# The small-dose-noise assumption in photoacid statistics

Dear colleague,

The formula for acid noise in a small resist volume contains an assumption that can be removed completely:

$$r_0=\frac{1}{Gh}+\frac{1}{N}\left[\frac{(1-h)\ln(1-h)}{h}\right]^2 .$$

Here $r_0$ is the variance of the acid number divided by the square of its mean, $G$ is the mean number of generators in the volume, $N$ is the mean number of photons absorbed there, and $h$ is the conversion at the mean dose. The assumption is that the dose noise is small enough for the conversion curve to be replaced by its tangent. For the triphenylsulfonium cube considered below, removing it raises this relative variance by 0.88 percent. The correction also tells you which conversion to insert in the formula.

## The model and its conventions

The cube has edge $L$. Its generator number is Poisson distributed with mean $G$. The number $n$ of absorbed photons is Poisson distributed with mean $N$, independently of the generator number. Each generator yields at most one acid.

The mean dose $D$ is the incident energy per unit area, taken as uniform through the cube. At this dose the conversion is

$$h=1-e^{-x},\qquad x=CD,$$

where $C$ is the conversion constant. When $n$ photons are absorbed instead of $N$, the local dose is $Dn/N$, and the conversion becomes

$$f(n)=1-e^{-kn},\qquad k=\frac{x}{N}.$$

Each photon therefore multiplies the probability that a generator survives by $e^{-k}$. Two premises are contained in this law: every photon acts equally on the whole cube, and every photon has the same effect. I keep both throughout. Given $n$, the generators convert independently, each with probability $f(n)$.

Independent selection from a Poisson number gives another Poisson number. At fixed $n$ the acid number $A$ is thus Poisson distributed with mean and variance $Gf(n)$. The law of total variance gives

$$\mathrm{Var}\,A=G\,\langle f\rangle+G^2\,\mathrm{Var}\,f,$$

where angle brackets average over $n$. With $\langle A\rangle=G\langle f\rangle$, the relative variance is

$$r=\frac{1}{G\langle f\rangle}+\frac{\mathrm{Var}\,f}{\langle f\rangle^2}.$$

No assumption about the size of the dose noise has been used so far. The first term comes from the discreteness of the generators and of their conversion. The second comes from the photons.

## Where small dose noise enters

The tangent to the conversion curve at the mean photon number is

$$f(n)\approx f(N)+f'(N)(n-N),\qquad f'(N)=k e^{-x}.$$

This replacement acts in two places. First, it sets the mean conversion equal to the conversion at the mean dose, $\langle f\rangle=h$. Second, it gives the variance of the conversion as

$$\mathrm{Var}\,f=N f'(N)^2=\frac{x^2e^{-2x}}{N}.$$

Since $e^{-x}=1-h$ and $x=-\ln(1-h)$, inserting both statements into $r$ gives $r_0$.

Both statements change when the curve bends over the width of the photon distribution. The bend lowers the mean conversion, because downward and upward dose fluctuations no longer compensate. It also changes the spread. A correction to the second statement alone would therefore be incomplete: the mean stands in the denominator of both terms.

## Dropping the assumption

For a Poisson number $n$ and any number $z$,

$$\langle z^n\rangle=\sum_{n=0}^{\infty}e^{-N}\frac{(Nz)^n}{n!}=e^{-N(1-z)}.$$

Take $z=e^{-k}$ and write $u=1-e^{-k}$. The mean conversion, which I call $H$ to separate it from $h$, is

$$H=\langle f\rangle=1-e^{-Nu}.$$

For the second moment, replace $z$ by $z^2$. Because $1-z^2=2u-u^2$,

$$\langle e^{-2kn}\rangle=e^{-2Nu+Nu^2}.$$

Subtracting the squared mean $e^{-2Nu}$ leaves

$$\mathrm{Var}\,f=(1-H)^2\left(e^{Nu^2}-1\right).$$

The relative acid variance without the tangent is therefore

$$r=\frac{1}{GH}+\left(\frac{1-H}{H}\right)^2\left(e^{Nu^2}-1\right).$$

This closed form holds for any positive $N$ under the premises listed above.

## The first correction

Now let $N$ be large while $x$ and the ratio $G/N$ stay fixed. This is the limit of a growing cube at constant dose and constant generator density. The expansion of $u$ gives

$$Nu=x-\frac{x^2}{2N}+O(N^{-2}),$$

and hence

$$H=h-\frac{(1-h)x^2}{2N}+O(N^{-2}).$$

For the variance, two expansions are needed:

$$(1-H)^2=(1-h)^2\left[1+\frac{x^2}{N}+O(N^{-2})\right],$$

$$e^{Nu^2}-1=\frac{x^2}{N}\left[1+\frac{1}{N}\left(\frac{x^2}{2}-x\right)+O(N^{-2})\right].$$

Their product is

$$\mathrm{Var}\,f=\frac{(1-h)^2x^2}{N}\left[1+\frac{1}{N}\left(\frac{3x^2}{2}-x\right)+O(N^{-2})\right].$$

The lower mean enters the generator term as $1/H$ and the photon term as $1/H^2$. Collecting everything to second order in $1/N$ gives $r=r_0+\Delta+O(N^{-3})$ with

$$\Delta=\frac{(1-h)x^2}{2GNh^2}+\frac{(1-h)^2x^2}{N^2h^2}\,B(x),$$

$$B(x)=\frac{3x^2}{2}-x+\frac{x^2}{e^x-1}.$$

The last term of $B$ uses $(1-h)/h=1/(e^x-1)$. The first part of $\Delta$ corrects the generator term and the second part corrects the photon term.

## Origin and sign

A Taylor expansion of $f$ about $N$ shows where the pieces of the variance come from. To the order needed,

$$\mathrm{Var}\,f=Nf'^2+Nf'f''+N^2\left(\frac{f''^2}{2}+f'f'''\right).$$

The second term contains the third central moment of the Poisson distribution, which equals $N$. Since $f'$ and $f''$ have opposite signs, this term is negative, and it supplies the $-x$ in $B$. The skewness of the photon distribution therefore reduces the noise: its longer tail lies at high dose, where the conversion curve is flatter. The last bracket supplies $3x^2/2$ and increases the noise.

The sign of the sum follows from rewriting $B$ as

$$B(x)=x^2+x\left[\frac{x}{2}\coth\frac{x}{2}-1\right].$$

For positive $y$, $\tanh y<y$, so $y\coth y>1$. The square bracket is positive, and thus $B(x)>x^2$. Both parts of $\Delta$ are positive at every nonzero dose. To this order, the tangent formula underestimates the relative acid noise.

## Your cube

The generator density is 0.2 nm$^{-3}$ and the edge is 10 nm, so $G$ = 200. I take a wavelength $\lambda$ of 13.5 nm and an incident dose of 20 mJ/cm$^2$. Two further parameters are assumed for the model: an absorption coefficient $a$ of 0.005 nm$^{-1}$ and a conversion constant $C$ of 0.05 cm$^2$/mJ. The numbers below are consequences of this model and are not measured properties of a triphenylsulfonium resist.

With uniform dose through the cube, the mean number of absorbed photons is

$$N=\frac{aL^3D}{2\pi\hbar c/\lambda},$$

which gives $N$ = 68.0. The exponent is $x$ = 1, and the nominal conversion is $h$ = 0.632. Each photon contributes $k$ = 0.0147 to the exponent.

| Contribution to relative variance | Tangent formula | First correction |
|---|---:|---:|
| Generators | 0.00791 | 3.39 × 10⁻⁵ |
| Photons | 0.00498 | 7.93 × 10⁻⁵ |
| Sum | 0.0129 | 1.13 × 10⁻⁴ |

The first correction is 0.88 percent of the tangent result. The closed form gives a relative variance of 0.013007, while the tangent result plus its first correction gives 0.013007. In terms of the relative standard deviation, the tangent formula gives 11.36 percent and the closed form 11.40 percent.

To judge whether you could detect the difference, suppose that you read acid numbers from $M$ independent cubes and that the readings are normally distributed. The sample variance then has relative standard error $\sqrt{2/(M-1)}$. Setting this error equal to the difference between the closed form and the tangent result, divided by the closed form, requires $M$ = 2.6 × 10⁴. That number already presumes that $G$, $N$ and $h$ are known without error and that reading adds no noise.

A higher dose changes the balance. With $a$ and $C$ fixed, $x$ and $N$ both grow in proportion to $D$, while $k$ stays constant. The correction relative to the photon term alone is

$$\frac{B(x)}{N}=k\left(\frac{3x}{2}-1+\frac{x}{e^x-1}\right).$$

| Dose (mJ/cm$^2$) | Photon share of $r_0$ (percent) | Correction to photon term (percent) | Correction to $r_0$ (percent) |
|---:|---:|---:|---:|
| 20 | 39 | 1.6 | 0.88 |
| 40 | 11 | 3.4 | 0.58 |
| 60 | 2.3 | 5.4 | 0.23 |

Down the table, the tangent describes the photon term less well, yet the correction to the total shrinks. The conversion is approaching saturation, so the photon term loses weight faster than its relative correction grows.

## Which conversion to insert

So far $h$ has been the conversion calculated at the mean dose. If you instead divide the mean acid number, averaged over many cubes, by $G$, you obtain $H$. The two differ: in this cube $h$ = 0.6321 and $H$ = 0.6294.

This difference can be used to advantage. Define $X=-\ln(1-H)$. The mean conversion found above gives $X=Nu$, so $Nu^2=X^2/N$, and the closed form becomes

$$r=\frac{1}{GH}+\left(\frac{1-H}{H}\right)^2\left(e^{X^2/N}-1\right).$$

Everything on the right is now expressed through $G$, $N$ and the averaged conversion. The generator term needs no correction. Expanding the exponential reproduces the original photon term with $H$ in place of $h$, followed by the correction

$$\Delta_H=\left(\frac{1-H}{H}\right)^2\frac{X^4}{2N^2}.$$

Relative to the photon term, this is $X^2/(2N)$. In the cube it amounts to 0.28 percent of the total variance, compared with 0.88 percent when the nominal conversion is inserted.

The improvement holds at every nonzero dose to leading order in $1/N$. At that order $X$ and $x$ coincide, so $\Delta_H$ contains $x^2/2$ where the photon part of $\Delta$ contains $B(x)$. Since $B(x)>x^2$, and since $\Delta$ also has a positive generator part, $\Delta_H$ is less than half of $\Delta$. If you have the averaged conversion, insert it. The formula then keeps its simple form and loses more than half of its first error.

## A smaller cube

At fixed dose and generator density, $G$ and $N$ scale as $L^3$, while $x$ and $h$ stay fixed. The tangent result scales as $L^{-3}$ and its first correction as $L^{-6}$. Their ratio therefore grows as $L^{-3}$ when the edge shrinks.

For the nominal conversion, the first correction reaches 10 percent of the tangent result at an edge of

$$L_*=L\left(\frac{\Delta/r_0}{p}\right)^{1/3},$$

where $p$ is that target fraction and $\Delta/r_0$ is evaluated at the original edge $L$. This gives $L_*$ = 4.44 nm. Such a cube absorbs 6.0 photons on average and contains 18 generators on average. The closed form there exceeds the tangent result by 10 percent, which checks the first correction at a photon number far below that of your cube. These values retain the premise that each photon acts equally on all generators in the chosen volume.

With the averaged conversion $H$ inserted, the tangent formula lies closer to the closed form at every edge shown than with the nominal $h$. The curves give the percentage by which the closed-form $r$ exceeds the tangent formula in each case, at a fixed dose of 20 mJ/cm$^2$ and a fixed generator density of 0.2 nm$^{-3}$, with $\lambda$, $a$ and $C$ as for your cube. Both excesses fall as the edge grows, and the horizontal line marks the target of 10 percent.

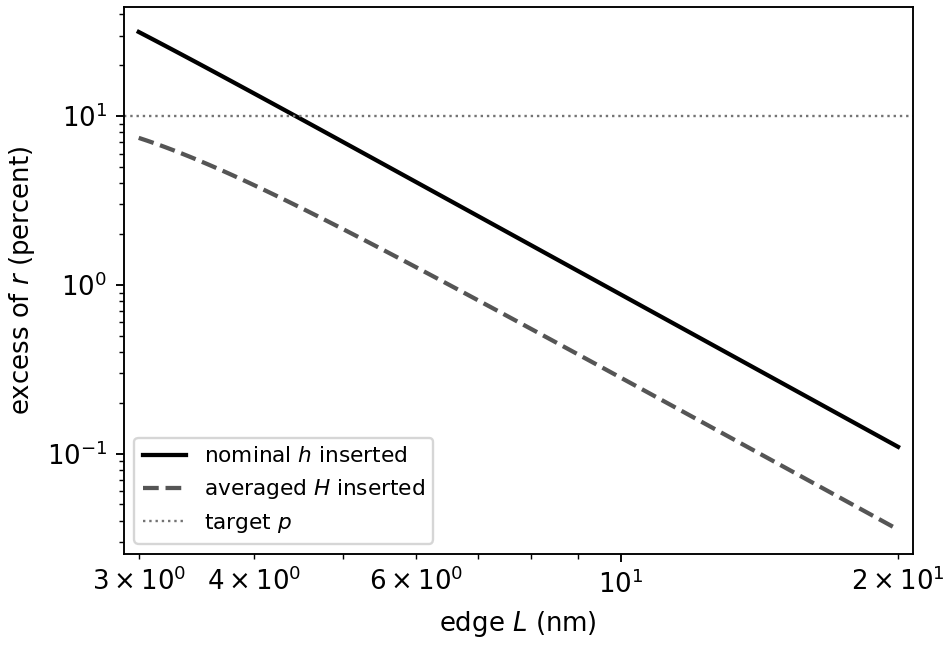

